Two electrons share a p shell whose $p_z$ orbital lies an energy $\Delta$ below $p_x$ and $p_y$. Pairing up in $p_z$ would avoid paying $\Delta$, yet parallel spins can still win. The energies come from a model with exact repulsion integrals for fixed Gaussian orbitals, $r\,e^{-\alpha r^2}$ times an angular factor. The gap is set by hand.

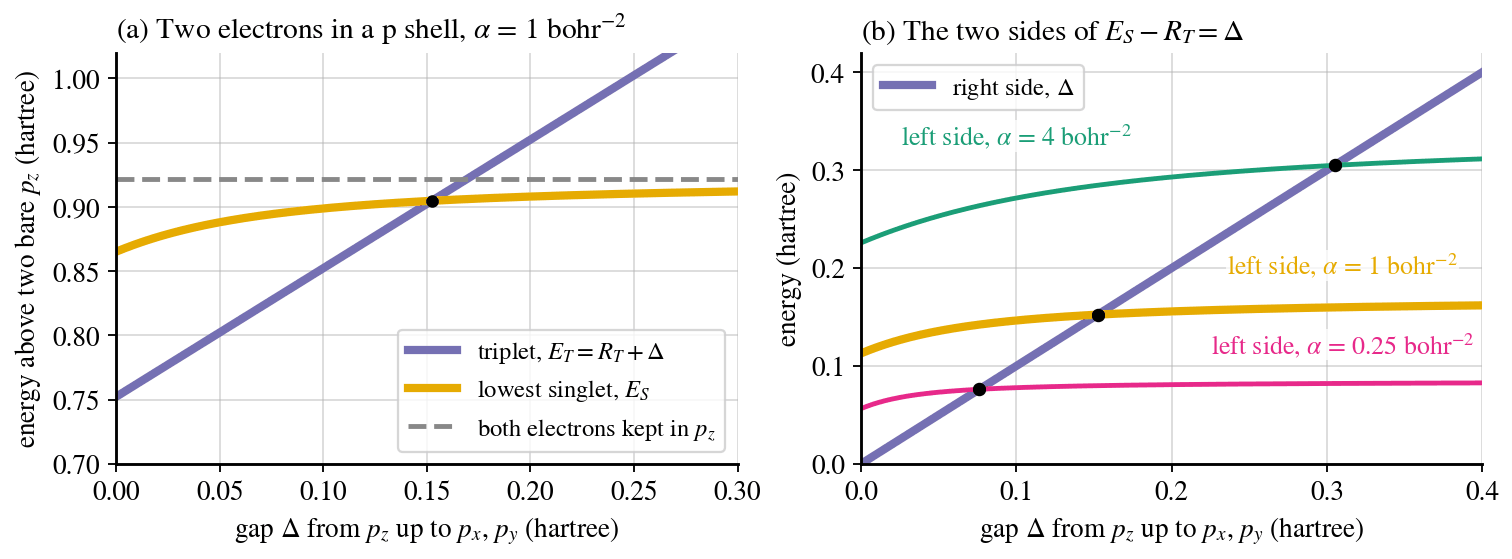

1. **In panel (a), the blue line climbs as fast as $\Delta$ itself.** Parallel spins cannot share one orbital, so the lowest triplet has one electron in $p_z$ and one raised to $p_x$ or $p_y$. It pays the gap exactly once.

2. **At the left edge, blue starts far below the dashed line.** The distance, about 0.17 hartree, is the repulsion saved by leaving the doubly occupied $p_z$. Separate orbitals alone do not save that much. At zero gap, a singlet with one electron in each of two perpendicular p orbitals lies where yellow starts, only 0.056 hartree below the dashed line. The triplet uses the same two orbitals but lies 0.11 hartree lower still: its spatial wavefunction vanishes wherever the electrons meet, which keeps them further apart.

3. **Yellow runs below the dashed line and bends towards it.** The singlet pair is not confined to $p_z$: its state mixes in some $p_x^2$ and $p_y^2$, which helps the electrons avoid each other. Each of those configurations raises two electrons and costs $2\Delta$, so a wider gap suppresses the mixing and its benefit fades.

4. **Blue and yellow must cross.** The triplet's cost grows without limit, while the singlet can never rise above the dashed line. Drop from the black dot to the horizontal axis to find the largest gap at which the triplet is still the ground state. Then do the same where blue meets the dashed line. The second gap is larger by just under 0.02 hartree: that much of the triplet's range is lost because the singlet can mix.

5. **In panel (b), a curve above the blue line means a triplet ground state.** There the left side, $E_S-R_T$, exceeds the price $\Delta$; $E_S$ is the singlet energy and $R_T$ the triplet's repulsion energy. Go up from $\Delta=0.2$ hartree: only one of the three shells still keeps its spins parallel.

6. **From one dot to the next, the critical gap doubles.** Each step multiplies $\alpha$ by four, which halves the orbital's size. Repulsion goes as one over distance, so every repulsion integral doubles, and the gap that balances them doubles too. The critical gap thus grows as $\sqrt{\alpha}$. For $\alpha=16$ bohr$^{-2}$ the dot would sit at twice the height of the teal one, near 0.61 hartree and outside the panel. The triplet survives larger gaps in a compact shell because crowding makes pairing more expensive.